# Residual arc energy after supply shut-off

When a sputtering supply reacts to an arc on the target, its output inductance still carries current, and part of the magnetic energy behind that current goes into the arc. Let the inductance $L$ carry the current $I$ at the instant when the supply applies a reverse voltage $V_r$, and let the arc burn at the constant voltage $V_a$. Then the current ends after

$$t_f=\frac{L I}{V_a+V_r},$$

and from reversal to extinction the arc receives

$$E_a=\frac{L I^2}{2}\,\frac{V_a}{V_a+V_r}.$$

## Premises and conventions

1. **One loop.** Supply, inductance and arc are in series and carry the same current $i(t)$. Capacitance across the output and any parallel current path through the glow discharge are left out of the model.
2. **Constant inductance.** $L$ is the total inductance of the loop, including output choke and cable, and does not depend on $i$ or on time.
3. **Constant arc voltage.** While $i>0$, the voltage across the arc is $V_a>0$, whatever the current.
4. **Ideal reversal.** At $t=0$ the supply switches to a constant voltage of magnitude $V_r\ge 0$ that opposes the current. The case $V_r=0$ is a supply that shuts off into a short circuit, through which the current continues to flow.
5. **No resistance.** Loop resistance outside the arc is zero. A later section removes this premise.
6. **Extinction at zero current.** When $i$ reaches zero the arc goes out, and the path does not conduct in the reverse direction.

The current is counted positive in the direction it has while the arc burns: through the plasma to the target, which is the cathode, and back through the supply. The supply voltage $v_s$ is positive when it drives current in this direction. The arc voltage is a positive drop along it. All voltages $V_a$ and $V_r$ are therefore magnitudes, and the signs appear explicitly in the equations.

The energy "received by the arc" is the electrical energy entering at its two ends, $\int V_a\,i\,dt$. It includes whatever the arc passes on to the target, the plasma and the chamber.

## Step 1: the loop equation

The supply voltage equals the sum of the drops across inductance and arc:

$$v_s=L\frac{di}{dt}+V_a .$$

After reversal $v_s=-V_r$, so

$$L\frac{di}{dt}=-(V_a+V_r).$$

The two voltages add because both oppose the current: the arc as a load, the supply as a reversed source. With the abbreviation $U=V_a+V_r$, premises 3 and 4 give $U>0$, and the current falls.

## Step 2: the current and its end

The right-hand side is constant. Integrating from $0$ to $t$ with $i(0)=I$ gives a straight line:

$$i(t)=I-\frac{U}{L}\,t .$$

Setting $i(t_f)=0$ yields

$$t_f=\frac{L I}{U}=\frac{L I}{V_a+V_r}.$$

By premise 6 the current stays at zero afterwards. In terms of $t_f$ the current is

$$i(t)=I\left(1-\frac{t}{t_f}\right),\qquad 0\le t\le t_f .$$

## Step 3: the charge

The charge that passes through the arc after reversal is the area of a triangle of height $I$ and base $t_f$:

$$Q=\int_0^{t_f} i\,dt=\frac{I\,t_f}{2}=\frac{L I^2}{2U}.$$

The factor $1/2$ reflects the mean current $I/2$ during the linear fall.

## Step 4: the energy received by the arc

The power into the arc is $V_a i$. Since $V_a$ is constant, it can be taken out of the integral:

$$E_a=\int_0^{t_f}V_a\,i\,dt=V_a Q=\frac{L I^2}{2}\,\frac{V_a}{V_a+V_r}.$$

This is the result. The power at the start of the decay is $V_aI$, which does not contain $V_r$. The reverse voltage reduces the energy by shortening the decay, not by lowering the initial power.

The energy delivered up to a time $t\le t_f$ follows from the same integral with upper limit $t$:

$$E_a(t)=V_a I\left(t-\frac{t^2}{2t_f}\right)=E_a\left[1-\left(1-\frac{t}{t_f}\right)^2\right].$$

At $t=t_f/2$ the bracket equals $3/4$: three quarters of the energy arrive in the first half of the decay.

## Step 5: where the rest goes

Multiplying the loop equation by $i$ gives the power balance

$$-\frac{d}{dt}\left(\frac{L i^2}{2}\right)=V_a i+V_r i .$$

The left side is the rate at which the inductance gives up its energy. The first term on the right goes into the arc. The second goes into the reversed supply, because current flows against its voltage. Integrating over the decay gives

$$\frac{L I^2}{2}=E_a+E_r,\qquad E_r=V_rQ=\frac{L I^2}{2}\,\frac{V_r}{V_a+V_r}.$$

The same charge crosses both voltages, so the stored energy is shared in the ratio

$$\frac{E_a}{E_r}=\frac{V_a}{V_r}\qquad (V_r>0).$$

The supply must be able to absorb or store $E_r$ while holding its voltage at $V_r$.

Two limits follow:

- For $V_r=0$, the arc receives the whole stored energy $L I^2/2$, whatever the value of $V_a$. The arc voltage then sets the duration $LI/V_a$, but not the energy.
- For $V_r\to\infty$ at fixed $V_a$, both $t_f$ and $E_a$ tend to zero, and the stored energy goes to the supply.

## Choosing the reverse voltage

Let $E_L=L I^2/2$ be the stored energy and $E^*$ the largest energy the arc may receive after reversal, with $0<E^*\le E_L$. The condition $E_a\le E^*$ reads

$$E_L\frac{V_a}{V_a+V_r}\le E^* .$$

Multiplying by the positive quantity $(V_a+V_r)/E^*$ and solving for $V_r$ gives

$$V_r\ge V_a\left(\frac{E_L}{E^*}-1\right).$$

Since $E_L\propto I^2$, doubling the current at reversal quadruples $E_a$ at fixed voltages, while $t_f$ doubles.

## If the arc voltage varies

Premise 3 can be relaxed. Let the arc voltage be a function of time $V_a(t)$ that stays between two positive bounds, $V_1\le V_a(t)\le V_2$. The loop equation then gives $di/dt\le-(V_1+V_r)/L<0$, so the current falls steadily to zero and can replace time as the variable. From $dt=-L\,di/(V_a+V_r)$,

$$E_a=\int_0^I L\,i\,\frac{V_a}{V_a+V_r}\,di ,$$

where $V_a$ is taken at the moment when the current has the value $i$. The fraction $V_a/(V_a+V_r)$ has the derivative $V_r/(V_a+V_r)^2\ge0$ with respect to $V_a$, so it does not decrease when $V_a$ grows. Replacing it by its values at the two bounds gives

$$\frac{L I^2}{2}\frac{V_1}{V_1+V_r}\le E_a\le\frac{L I^2}{2}\frac{V_2}{V_2+V_r}.$$

For constant $V_a$ both bounds coincide, and the result of step 4 returns. A higher arc voltage shortens the decay, yet for $V_r>0$ it raises the arc's share of the energy.

## If the loop has resistance

Now keep $V_a$ constant and replace premise 5 by a constant series resistance $R>0$ outside the arc. The loop equation becomes

$$L\frac{di}{dt}=-(U+Ri).$$

The quantity $w=i+U/R$ obeys $dw/dt=-(R/L)w$ and therefore decays exponentially. With $i(0)=I$,

$$i(t)=\left(I+\frac{U}{R}\right)e^{-Rt/L}-\frac{U}{R}.$$

Setting $i=0$ and defining the pure number $\rho=RI/U$ gives the duration

$$t_R=\frac{L}{R}\ln(1+\rho).$$

For the energy, use the current as variable again, with $dt=-L\,di/(U+Ri)$:

$$E_{a,R}=L V_a\int_0^I\frac{i\,di}{U+Ri}.$$

The integrand splits as

$$\frac{i}{U+Ri}=\frac1R-\frac{U}{R}\,\frac{1}{U+Ri},$$

and integration gives

$$E_{a,R}=L V_a\left[\frac{I}{R}-\frac{U}{R^2}\ln(1+\rho)\right]
=E_a\,\frac{2\left[\rho-\ln(1+\rho)\right]}{\rho^2}.$$

Here $E_a$ is the result for zero resistance. Inserting $\ln(1+\rho)=\rho-\rho^2/2+\rho^3/3-\dots$ for $\rho<1$ shows that the factor is $1-2\rho/3+\dots$, which tends to 1 as $R\to0$. For every $R>0$ the integrand $i/(U+Ri)$ is smaller than $i/U$ at $i>0$, so $E_{a,R}<E_a$. Within this model the formula without resistance is an upper bound.

## If the reversal comes late

The current $I$ in the result is the current at **reversal**. Suppose that the arc is detected at current $I_d$, and that for a delay $t_d$ the supply still applies a constant forward voltage $V_f>V_a$. With zero loop resistance the loop equation during the delay is

$$L\frac{di}{dt}=V_f-V_a ,$$

so the current rises linearly to

$$I=I_d+\frac{V_f-V_a}{L}\,t_d .$$

During the delay the mean current is $(I_d+I)/2$, and the arc receives

$$E_d=V_a t_d\,\frac{I_d+I}{2}.$$

The total from detection to extinction is

$$E_{\text{tot}}=E_d+\frac{L I^2}{2}\,\frac{V_a}{V_a+V_r},$$

with the raised current $I$ in the second term. For $t_d=0$ this reduces to the result of step 4 with $I=I_d$. A small inductance thus has two effects: it stores less energy at a given current, but it lets the current rise faster during a delay.

## Numerical illustration: HiPIMS with a chromium target

A high-power impulse magnetron sputtering (HiPIMS) supply drives a Cr target. An arc is detected at 500 A, and the loop inductance is 1 µH. The model takes an assumed arc voltage of 20 V and an assumed reverse voltage of 100 V. The values below belong to this model; the arc voltage is not a measured property of chromium.

**Immediate reversal.** With $I$ equal to the current at detection and no loop resistance, the formulas give:

| Quantity | Formula | Value |
|---|---|---|
| Stored energy | $LI^2/2$ | 125 mJ |
| Duration of the decay | $LI/(V_a+V_r)$ | 4.17 µs |
| Charge through the arc | $It_f/2$ | 1.04 mC |
| Energy to the arc | $V_aQ$ | 20.8 mJ |
| Energy to the supply | $V_rQ$ | 104 mJ |

The arc receives the fraction 0.167 of the stored energy. With $V_r=0$ it would receive all of it, over 25 µs.

**Energy limit.** If the arc may receive at most 10 mJ after reversal, the reverse voltage must be at least 230 V.

The reverse voltage $V_r$ is varied in the plot of the energy to the arc, for arc voltages of 10 V, 20 V and 40 V, with $L$ = 1 µH, $I$ = 500 A and no loop resistance. All three curves start at the stored energy of 125 mJ and fall steeply at first, then ever more slowly. The higher the arc voltage, the larger the reverse voltage at which the curve meets the limit of 10 mJ.

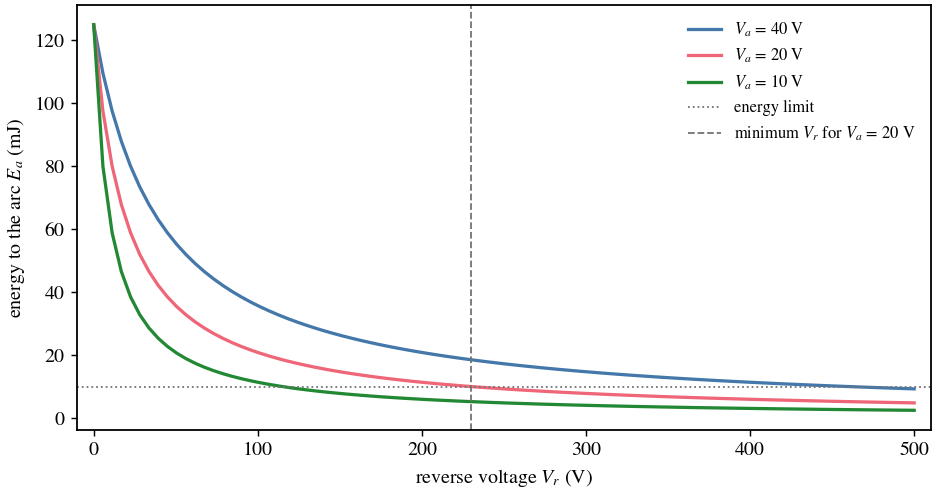

**Loop resistance.** An assumed series resistance of 10 mΩ gives $\rho=$ 0.0417. At the original reverse voltage the decay then lasts 4.08 µs, and the arc receives 20.3 mJ.

**Delayed reversal.** Return to zero resistance, and let an assumed forward voltage of 600 V persist for an assumed delay of 0.5 µs. The current at reversal is then 790 A. The arc receives 6.45 mJ during the delay and 52.0 mJ after reversal, in total 58.5 mJ. This is more than twice the energy for immediate reversal.